# Where do the dissipation coefficients in extended-Lagrangian dynamics come from?

I run restricted Hartree–Fock dynamics of F₂ and propagate an auxiliary density matrix $P$ alongside the nuclei:

$$P_{n+1}=2P_n-P_{n-1}+\kappa\,(D_n-P_n)+\alpha\sum_{k=0}^{K}c_kP_{n-k}.$$

Here $D_n$ is the density matrix that the SCF procedure returns when started from $P_n$. My input has $K=3$, $c=(-2,3,0,-1)$, $\kappa=$ 1.69 and $\alpha=$ 0.150. Why these integers? How fast do errors in $P$ die out, and is the recursion stable if I stop the SCF early?

## Answer

The integers follow from four conditions on the kernel: it gives zero on a constant $P$, it breaks time reversal at no lower order than $\delta t^{\,2(K-2)+1}$ in the time step $\delta t$, it satisfies $\sum_k(-1)^k k\,c_k=0$, and its scale is fixed by convention. Six short problems lead from there to your F₂ run.

**Conventions.** The basis is orthonormal, $\delta t$ is the time step, $P_n=P(t_n)$, $K\ge3$ and $0<\alpha<1$. The odd number $r=2(K-2)+1$ labels orders in $\delta t$. The moments of the kernel are $M_m=\sum_k k^m c_k$, with $0^0=1$.

### Problem 1. At which order does the kernel break time reversal?

Let $M_0=0$ and $M_1=M_3=\dots=M_{r-2}=0$. Let $P(t)$ be smooth, with derivatives that stay bounded as $\delta t\to0$. Find the leading irreversible term.

**Solution.** Reversal about $t_n$ exchanges $P_{n+1}$ and $P_{n-1}$. Without the kernel, the recursion reads

$$P_{n+1}+P_{n-1}-2P_n=\kappa(D_n-P_n),$$

which this exchange leaves unchanged. The kernel expands as

$$\sum_k c_kP(t_n-k\,\delta t)=\sum_m\frac{(-\delta t)^m}{m!}M_m\,P^{(m)}(t_n).$$

Reversal flips the sign of the odd derivatives, so the terms with odd $m$ break the symmetry. The first one left is

$$-\frac{\delta t^{\,r}}{r!}\,M_r\,P^{(r)}(t_n),$$

provided $M_r\neq0$. For $c=(-2,3,0,-1)$ the moments are $M_0=0$, $M_1=3-3=0$, $M_2=$ −6 and $M_3=$ −24. Hence

$$\sum_k c_kP_{n-k}=-3\,\delta t^2\,\ddot P+4\,\delta t^3\,\dddot P+\dots$$

The first term is reversible. The second breaks reversal at order $\delta t^3$, which is $\delta t^{\,r}$ for $K=3$.

### Problem 2. Which integers satisfy the conditions?

Find all kernels that obey the moment conditions, and the further condition that singles out yours.

**Solution.** Collect the odd moments in one function,

$$s(\theta)=\sum_k c_k\sin k\theta=M_1\theta-\frac{M_3\theta^3}{3!}+\dots$$

With $x=\cos\theta$ and the Chebyshev polynomials of the second kind, $\sin k\theta=\sin\theta\,U_{k-1}(x)$. So $s=\sin\theta\,Q(x)$, where

$$Q(x)=\sum_{k=1}^{K}c_kU_{k-1}(x)$$

has degree at most $K-1$. The odd moments vanish through order $r-2$ exactly when $Q$ starts at order $\theta^{r-1}$ or higher. Since $1-x=2\sin^2(\theta/2)$ and $r-1=2(K-2)$, this means that $Q$ contains the factor $(1-x)^{K-2}$:

$$Q(x)=(1-x)^{K-2}(a+bx).$$

Two parameters remain, so the moment conditions alone do not fix the kernel. Impose $Q(-1)=0$, which is the same as $\sum_k(-1)^k k\,c_k=0$, and choose the scale $s\simeq4\theta^r$ at small $\theta$. Then

$$Q(x)=2^{K-1}(1-x)^{K-2}(1+x).$$

This also gives $M_r=4(-1)^K\,r!$, which is not zero.

*$K=3$.* With $U_0=1$ and $U_2=4x^2-1$,

$$Q=4-4x^2=3U_0-U_2 .$$

So $c_1=3$, $c_2=0$, $c_3=-1$, and $M_0=0$ gives $c_0=-2$.

*$K=5$.* Here $Q=2^4(1-x)^3(1+x)$. Its expansion in the $U_{k-1}$, together with $M_0=0$, gives $c=(-6,$ 14$,-8,-3,4,-1)$.

### Problem 3. How strongly is an error damped?

Hold the nuclei fixed and let $D_*$ be the converged density matrix. Suppose that an error component $e_n$ of $P_n-D_*$ comes back from the SCF procedure multiplied by a real number $\gamma$. Full convergence is $\gamma=0$; no improvement is $\gamma=1$. Find the damping to first order in $\alpha$.

**Solution.** The kernel gives zero on the constant $D_*$ because $M_0=0$. With $w=\kappa(1-\gamma)$ and $e_n\propto z^n$, the recursion becomes

$$z-2+w+\frac1z=\alpha\sum_kc_kz^{-k}.$$

At $\alpha=0$ and $0<w<4$ the roots are $z=e^{\pm i\theta}$ with $\cos\theta=1-w/2$. They lie on the unit circle, so errors persist. Differentiate with respect to $\alpha$ at $z=e^{i\theta}$:

$$\frac{\delta z}{z}=\alpha\,\frac{\sum_kc_ke^{-ik\theta}}{z-z^{-1}}=\alpha\,\frac{\sum_kc_k(\cos k\theta-i\sin k\theta)}{2i\sin\theta}.$$

The real part is the change in $\ln|z|$:

$$\boxed{\ln|z|=-\alpha\,\frac{\sum_kc_k\sin k\theta}{2\sin\theta}+O(\alpha^2)}$$

The fraction is $Q(\cos\theta)/2$. Inserting $1-x=w/2$ and $1+x=(4-w)/2$ gives, for the kernels of Problem 2,

$$\ln|z|\simeq-\frac{\alpha}{2}\,w^{K-2}(4-w).$$

This is negative throughout $0<w<4$. For $K=3$ it equals $-2\alpha\sin^2\theta$.

### Problem 4. When is the $K=3$ recursion stable at finite $\alpha$?

**Solution.** Multiplying the root equation by $z^3$ gives

$$f(z)=z^4+(w-2+2\alpha)z^3+(1-3\alpha)z^2+\alpha=0.$$

First look for roots on the unit circle. For $z=e^{i\theta}$ the left side of the equation in Problem 3 is real, while the right side has imaginary part $-4\alpha\sin^3\theta$. Hence $z=1$ or $z=-1$. Direct substitution gives

$$f(1)=w,\qquad f(-1)=4(1-\alpha)-w .$$

So no root lies on the circle while $0<w<4(1-\alpha)$. In the $(\alpha,w)$ plane this region is an open triangle, and the roots vary continuously in it, so the number of roots inside the circle is the same everywhere in the triangle. Near the edge $\alpha=0$, two roots lie close to zero and the other two are just inside the circle by Problem 3. All four are therefore inside, and every error decays.

Outside the window, $w<0$ makes $f(1)<0$ and gives a real root above 1. Likewise $w>4(1-\alpha)$ makes $f(-1)<0$ and gives a real root below $-1$. At the two edges a root has modulus 1. All errors thus decay if and only if

$$0<\kappa(1-\gamma)<4(1-\alpha).$$

### Problem 5. What does the broken reversal do to a vibration?

Let the SCF be fully converged and let the nuclear motion make a component of $D$ vary as $e^{in\varphi}$, with $\varphi=\omega\,\delta t$. Find the steady response of $P$ for $K=3$.

**Solution.** Put $P_n=G\,e^{in\varphi}$ and write $C=-2+3\cos\varphi-\cos3\varphi$. The recursion gives

$$G=\frac{\kappa}{\kappa-4\sin^2(\varphi/2)-\alpha C+4i\alpha\sin^3\varphi}.$$

When the real part of the denominator is positive, $P$ lags behind $D$ by the phase

$$\lambda=\arctan\frac{4\alpha\sin^3\varphi}{\kappa-4\sin^2(\varphi/2)-\alpha C}\simeq\frac{4\alpha}{\kappa}\,(\omega\,\delta t)^3 .$$

The last form holds to leading order in $\varphi$. At $\alpha=0$ the lag is zero, so it comes from the kernel, with the third power of the step found in Problem 1.

### Problem 6. F₂ with $K=3$, $\kappa=$ 1.69, $\alpha=$ 0.150

Find the trace of $P$, the tolerated SCF errors, the decay of an error and the vibrational lag.

**Solution.**

*Trace.* F₂ has 18 electrons, so the closed-shell projector $D$ onto the occupied spatial orbitals has trace $N=$ 9. If the stored matrices $P_{n-k}$ all have trace $N$, then

$$\operatorname{tr}P_{n+1}=N(2-1)+\kappa(N-N)+\alpha N\sum_kc_k=N .$$

The damping therefore conserves the electron number.

*Stability.* Problem 4 requires $\gamma<1$ and

$$\gamma>1-\frac{4(1-\alpha)}{\kappa},$$

where the lower bound is −1.0118. The window covers $-1\le\gamma<1$. An SCF procedure stopped early is thus tolerated if it shrinks each error component, even with a change of sign. To include $\gamma=-1$, $\kappa$ must stay below $2(1-\alpha)=$ 1.70, and your $\kappa$ does.

*Decay.* To go beyond first order, factor the quartic as

$$f(z)=(z^2-pz+q)(z^2+uz+v)$$

with real coefficients. Matching powers, with $A=w-2+2\alpha$, gives $v=\alpha/q$, $u=p\alpha/q^2$ and $p=Aq^2/(\alpha-q^2)$. What remains is one equation for $q$:

$$q+\frac{\alpha}{q}-\frac{\alpha A^2q^2}{(q^2-\alpha)^2}=1-3\alpha .$$

Take the solution with $\sqrt\alpha<q<1$. If $p^2<4q$, the first factor holds a complex pair with $|z|=\sqrt q$. The second pair is then also complex, because $u^2/(4v)=(p^2/4q)(\alpha/q^2)<1$, and its modulus $\sqrt{\alpha/q}$ is smaller. So $\sqrt q$ sets the slowest decay.

The table lists full convergence and two assumed values of the model parameter $\gamma$, 0.5 and −0.5. The condition $p^2<4q$ holds in all three rows. The last column is $\ln($1000$)/(-\ln\sqrt q)$, the number of steps in which the envelope of the slowest pair falls by a factor of 1000.

| $\gamma$ | $w$ | first-order $\lvert z\rvert$ | $\sqrt q$ from the quartic | steps |
|---|---|---|---|---|
| 0 | 1.69 | 0.746 | 0.626 | 14.7 |
| 0.5 | 0.845 | 0.819 | 0.857 | 44.9 |
| −0.5 | 2.54 | 0.757 | 0.853 | 43.5 |

At this $\alpha$ the first-order formula underestimates the damping for $\gamma=0$ and overestimates it in the other two rows. Use the quartic for numbers and the window of Problem 4 for stability.

$\gamma$ is varied in the plot at fixed $\kappa=$ 1.69 and $\alpha=$ 0.150, and the curves give the slowest $|z|$ from the quartic and from the first-order formula. The quartic puts the fastest decay close to $\gamma=0$ and rises towards 1 at both ends of the range. The first-order curve approaches 1 only at the end near $\gamma=1$, so it misses the nearby stability limit at negative $\gamma$.

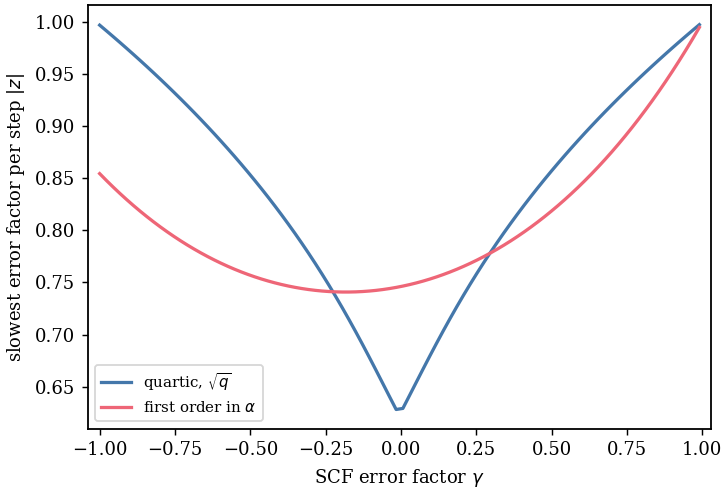

*Vibrational lag.* Model the bond vibration by an assumed period of 40 fs and take an assumed time step of 1 fs. With a converged SCF, Problem 5 gives a lag of 0.00139 rad, or 0.00884 fs. Halving the step divides the phase lag by 8.05, close to the factor $2^3$ expected from a $\delta t^3$ effect.

For your run, then, the integers remove the irreversible term of order $\delta t$ and leave one of order $\delta t^3$. With a converged SCF, the slowest errors in $P$ shrink by the factor 0.626 per step.